# Appendix. Relaxation energy of an oxide defect from the bias slopes of capture and emission

## Problem

A small p-channel transistor has a single hole trap in its gate oxide, and its drain current switches between two levels as the trap changes its charge. The capture time $t_c$ is the mean dwell time in the neutral state, and the emission time $t_e$ is the mean dwell time in the positively charged state. The bias $V$ is the magnitude of the gate overdrive, so a larger $V$ means stronger stress. Transistor and trap form a model system defined by four premises.

**States.** In the neutral state the trap is empty and a hole sits at the valence-band edge of the channel. In the charged state that hole is on the trap. The two states have equal electronic degeneracy, and their energy difference

$$D=E(\text{charged})-E(\text{neutral})$$

is taken between the relaxed configurations.

**Lattice.** One classical coordinate $x$ describes the lattice. It is scaled so that the neutral minimum lies at $x=0$ and the charged minimum at $x=1$. The two energy curves are parabolas of equal curvature,

$$U_0(x)=E_Rx^2,\qquad U_1(x)=D+E_R(x-1)^2. \tag{1}$$

The relaxation energy $E_R=U_1(0)-U_1(1)$ is positive and independent of bias.

**Rates.** The hole is transferred at the crossing of the parabolas, which the lattice reaches by thermal activation at temperature $T$:

$$\frac1{t_c}=\nu\,r\,e^{-B_c/k_BT},\qquad \frac1{t_e}=\nu\,e^{-B_e/k_BT}. \tag{2}$$

The barriers $B_c$ and $B_e$ are the heights of the crossing above the neutral and the charged minimum. The hole gas is treated as nondegenerate, and $r=p/N_v$ is its density at the interface divided by the effective density of states of the valence band. The prefactor $\nu$ contains the electronic coupling and is independent of bias.

**Bias dependence.** With $q$ the elementary charge and $V_0$ the stress bias,

$$D(V)=D_0-\gamma q\,(V-V_0),\qquad r(V)=r_0\,\frac{V}{V_0}. \tag{3}$$

The lever arm $\gamma$ is an unknown positive constant.

**Data.** The temperature is $T$ = 450 K. At the stress bias $V_0$ = 2.0 V the energy difference is $D_0$ = −0.5 eV, and the density ratio has the assumed value $r_0$ = 0.1. The table lists made-up readings at $V_0$ and at $V_\pm=V_0\pm\delta$, with $\delta$ = 0.2 V.

| Point | $V$ (V) | $r$ | $t_c$ (ms) | $t_e$ (s) |
|---|---|---|---|---|
| $V_-$ | 1.8 | 0.09 | 1.89 | 14.4 |
| $V_0$ | 2.0 | 0.10 | 1.00 | 39.8 |
| $V_+$ | 2.2 | 0.11 | 0.551 | 113 |

Each time carries an independent relative standard error, assumed to be $\varepsilon$ = 0.02. The values of $T$, $V$, $r$ and $D_0$ are taken as free of error.

**Questions.**

(a) Derive the two barriers, and check the readings at $V_0$ against $D_0$.

(b) Let $s_c$ and $s_e$ be the magnitudes of $d\ln t_c/dV$ and $d\ln t_e/dV$ at constant hole density. Express $(s_c-s_e)/(s_c+s_e)$ through $D$ and $E_R$.

(c) Find $E_R$, $\gamma$ and the barriers under stress.

(d) Find how $E_R$ responds to an uncorrected change of hole density, to a bias-dependent prefactor and to the errors of the readings.

(e) Project both times to an operating bias $V_1$ = 0.5 V.

## Solution

### (a) Barriers and detailed balance

Because the curvatures are equal, the terms in $x^2$ cancel from the crossing condition $U_0=U_1$. What remains is $0=D+E_R-2E_Rx$, with the single solution

$$x^*=\frac{E_R+D}{2E_R}. \tag{4}$$

The capture barrier is $U_0(x^*)=E_Rx^{*2}$, and the emission barrier is $U_1(x^*)-D=E_R(1-x^*)^2$. Inserting Eq. (4) gives

$$B_c=\frac{(E_R+D)^2}{4E_R},\qquad B_e=\frac{(E_R-D)^2}{4E_R}. \tag{5}$$

Their difference is $B_c-B_e=D$, so the rates (2) yield

$$\frac{t_e}{t_c}=r\,e^{-D/k_BT}. \tag{6}$$

The ratio $t_e/t_c$ is the ratio of the probabilities of the charged and the neutral state. A nondegenerate hole gas has the chemical potential $\mu=k_BT\ln r$, measured from the band edge. Equation (6) therefore equals the equilibrium weight $e^{-(D-\mu)/k_BT}$, and the common prefactor in Eq. (2) satisfies detailed balance.

With $k_BT$ = 38.8 meV, the readings at $V_0$ give

$$D=k_BT\ln\frac{r_0t_c}{t_e}=(38.8\ \text{meV})\times(−12.9)=−0.500\ \text{eV},$$

in agreement with $D_0$. The relaxation energy has dropped out of Eq. (6), so it cannot be obtained from the ratio of the two times.

### (b) The slope asymmetry

The logarithms of the times follow from Eq. (2):

$$\ln(\nu\,r\,t_c)=\frac{B_c}{k_BT},\qquad \ln(\nu\,t_e)=\frac{B_e}{k_BT}. \tag{7}$$

The product $rt_c$ does not depend on the hole density. The slope of $\ln t_c$ at constant density is thus the total slope of $\ln(rt_c)$. Equation (5) gives

$$\frac{dB_c}{dD}=\frac{E_R+D}{2E_R},\qquad \frac{dB_e}{dD}=-\frac{E_R-D}{2E_R},$$

and with $dD/dV=-\gamma q$ the signed slopes are

$$\frac{d\ln(rt_c)}{dV}=-\frac{\gamma q}{k_BT}\,\frac{E_R+D}{2E_R},\qquad \frac{d\ln t_e}{dV}=\frac{\gamma q}{k_BT}\,\frac{E_R-D}{2E_R}. \tag{8}$$

For $|D|<E_R$ both $E_R+D$ and $E_R-D$ are positive, and the crossing lies between the minima. The magnitudes of the slopes are then

$$s_c=\frac{\gamma q}{k_BT}\,x^*,\qquad s_e=\frac{\gamma q}{k_BT}\,(1-x^*).$$

Their sum measures the lever arm,

$$S\equiv s_c+s_e=\frac{\gamma q}{k_BT}, \tag{9}$$

and their difference is $S(2x^*-1)$. Since $2x^*-1=D/E_R$ by Eq. (4), the asymmetry of the slopes is

$$\boxed{A\equiv\frac{s_c-s_e}{s_c+s_e}=\frac{D}{E_R}\qquad(|D|<E_R).} \tag{10}$$

The lever arm, the temperature and the prefactor are absent from this relation. A negative $D$ makes the emission slope the steeper one.

For $|D|>E_R$ one of the factors $E_R\pm D$ is negative. The magnitudes are proportional to $|E_R+D|$ and $|E_R-D|$, whose sum is now $2|D|$ and whose difference is $2E_R\,\mathrm{sgn}\,D$. Hence

$$A=\frac{E_R}{D}\qquad(|D|>E_R). \tag{11}$$

One pair of values $A$ and $D$ thus admits two relaxation energies, and the signs of the slopes decide between them. The product of the two slopes in Eq. (8) is proportional to $D^2-E_R^2$ with a positive coefficient. Equation (10) applies when $rt_c$ and $t_e$ move in opposite directions with bias, and Eq. (11) applies when they move in the same direction.

### (c) Evaluation

The barriers are quadratic in $D$, and $D$ is linear in $V$, so both logarithms in Eq. (7) are quadratic polynomials in $V$. The centred difference of a quadratic equals its derivative at the midpoint. The outer rows of the table therefore give the slopes at $V_0$ without a truncation error.

The table shows $t_c$ falling with the slope

$$s_c^{\rm raw}=\frac1{2\delta}\ln\frac{t_c(V_-)}{t_c(V_+)}=\frac{1.233}{0.4\ \text{V}}=3.08\ \text{V}^{-1}.$$

Of this, the rise of the hole density contributes

$$s_p=\frac1{2\delta}\ln\frac{r(V_+)}{r(V_-)}=\frac{0.201}{0.4\ \text{V}}=0.502\ \text{V}^{-1}.$$

The product $rt_c$ consequently falls with the slope

$$s_c=s_c^{\rm raw}-s_p=2.58\ \text{V}^{-1}.$$

The emission time rises with the slope

$$s_e=\frac1{2\delta}\ln\frac{t_e(V_+)}{t_e(V_-)}=\frac{2.060}{0.4\ \text{V}}=5.15\ \text{V}^{-1}.$$

The two quantities move in opposite directions, so $|D_0|<E_R$ and Eq. (10) applies. It gives

$$A=\frac{−2.57\ \text{V}^{-1}}{7.73\ \text{V}^{-1}}=−0.333,$$

$$\boxed{E_R=\frac{D_0}{A}=\frac{−0.5\ \text{eV}}{−0.333}=1.50\ \text{eV}.}$$

The second candidate, $AD_0$ = 0.166 eV from Eq. (11), would make $rt_c$ and $t_e$ rise together, and the table excludes it.

The lever arm follows from Eq. (9):

$$\gamma=\frac{k_BT}{q}\,S=(38.8\ \text{mV})\times(7.73\ \text{V}^{-1})=0.300.$$

By Eqs. (4) and (5), the crossing of the model trap lies at $x^*$ = 0.334 under stress, and the barriers are $B_c$ = 0.167 eV and $B_e$ = 0.667 eV. Of a small further decrease of $D$, the fraction $x^*$ lowers the capture barrier and the remainder raises the emission barrier.

### (d) Sensitivity of the result

**Hole density.** Using $s_c^{\rm raw}$ in place of $s_c$ gives the asymmetry −0.251 and an apparent relaxation energy of 1.99 eV, which is 32 % too high. The density term makes the weaker slope steeper, moves $A$ towards zero and so increases $D_0/A$.

**Prefactor.** Suppose that the premise of constant $\nu$ is replaced by $d\ln\nu/dV=n$. By Eq. (7), both signed slopes then acquire the term $-n$. Their magnitudes become $s_c+n$ and $s_e-n$, as long as these two expressions stay positive. The sum $S$ is unchanged, and the apparent asymmetry is

$$A_{\rm app}=\frac{D}{E_R}+\frac{2n}{S}. \tag{12}$$

With an assumed $n$ = 0.1 V$^{-1}$, a trap with the parameters of part (c) would show an apparent relaxation energy of 1.63 eV. The check of part (a) cannot reveal this shift, because $\nu$ cancels from Eq. (6).

**Errors of the readings.** Errors are propagated to first order, so each logarithm of a time has the standard error $\varepsilon$. Each slope is a difference of two such logarithms divided by $2\delta$, and has the standard error $\sigma_s=\varepsilon/(\sqrt2\,\delta)$. The two slopes come from different readings and are independent.

The derivatives of the asymmetry are $\partial A/\partial s_c=2s_e/S^2$ and $\partial A/\partial s_e=-2s_c/S^2$. Together with $s_c^2+s_e^2=S^2(1+A^2)/2$ they give

$$\sigma_A=\frac{2\sigma_s}{S^2}\sqrt{s_c^2+s_e^2}=\frac{\varepsilon}{S\delta}\sqrt{1+A^2}.$$

Since $E_R=D/A$, the relative error of the relaxation energy is $\sigma_A/|A|$:

$$\frac{\sigma_{E_R}}{E_R}=\frac{\varepsilon}{S\delta}\sqrt{1+\frac{E_R^2}{D^2}}. \tag{13}$$

At the stress bias this amounts to 4.1 %, so that $E_R$ = (1.50 ± 0.06) eV. The error diverges as $D\to0$, where the two slopes are equal for every $E_R$. At fixed $\varepsilon$, $S$ and $\delta$, it decreases as stronger stress drives $|D|$ towards $E_R$.

The relaxation energy also enters the curvature of $\ln t_e$. From $d^2B_e/dD^2=1/(2E_R)$, the second difference of the readings is

$$\ln\frac{t_e(V_+)\,t_e(V_-)}{t_e(V_0)^2}=\frac{(\gamma q\delta)^2}{2E_Rk_BT}. \tag{14}$$

The parameters of part (c) make the right side 0.031. The left side combines three logarithms with the weights 1, −2 and 1, and has the standard error $\sqrt6\,\varepsilon$ = 0.049. The curvature is thus smaller than its own error, whereas the slope asymmetry of the same table fixes $E_R$ to 4.1 %.

### (e) Projection to the operating bias

Let $\Delta V=V-V_0$. Expanding Eq. (5) about $D_0$ gives a series that ends at the second order, with the same quadratic term in both barriers. With the slopes $s_c$ and $s_e$ taken at $V_0$, Eq. (7) becomes

$$t_c(V)=t_c(V_0)\,\frac{r_0}{r(V)}\,e^{-s_c\Delta V+G},\qquad t_e(V)=t_e(V_0)\,e^{s_e\Delta V+G}, \tag{15}$$

where

$$G=\frac{(\gamma q\,\Delta V)^2}{4E_Rk_BT}. \tag{16}$$

At $\Delta V=\pm\delta$ these expressions reproduce the four outer readings of the table to better than one percent.

At the operating bias, $\Delta V$ = −1.5 V and $r$ = 0.025. Equation (3) gives $D$ = −50.4 meV, which lies within the range $|D|<E_R$. The terms in the exponents are $-s_c\Delta V$ = 3.87, $s_e\Delta V$ = −7.73 and $G$ = 0.867. The projected times of the model trap are

$$t_c(V_1)=(1.00\ \text{ms})\times4.0\times e^{4.737}=456\ \text{ms},$$

$$t_e(V_1)=(39.8\ \text{s})\times e^{−6.859}=41.8\ \text{ms}.$$

The order of the two times is reversed with respect to stress, and the stationary probability of the charged state, $t_e/(t_c+t_e)$, is 8.4 %.

A straight-line extrapolation of $\ln(rt_c)$ and $\ln t_e$ amounts to dropping $G$, and gives 192 ms for capture and 17.6 ms for emission. Because $G$ is common to both times, that extrapolation leaves the stationary probability unchanged, but it underestimates each time by the factor $e^G$ = 2.38.

The two times cross between the operating bias and the stress bias, as the plot of their logarithms against $V$ shows for $T$ = 450 K and the parameters of part (c). The curves of Eq. (15) with and without $G$ are almost indistinguishable across the readings. They separate towards $V_1$, by the same amount for capture and emission, so dropping $G$ does not move the crossing.

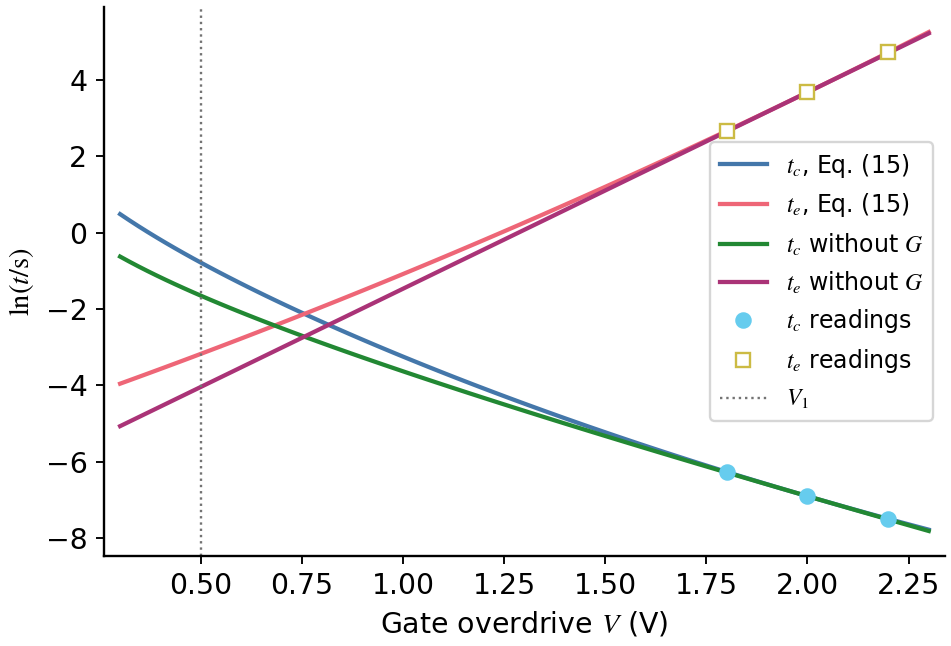

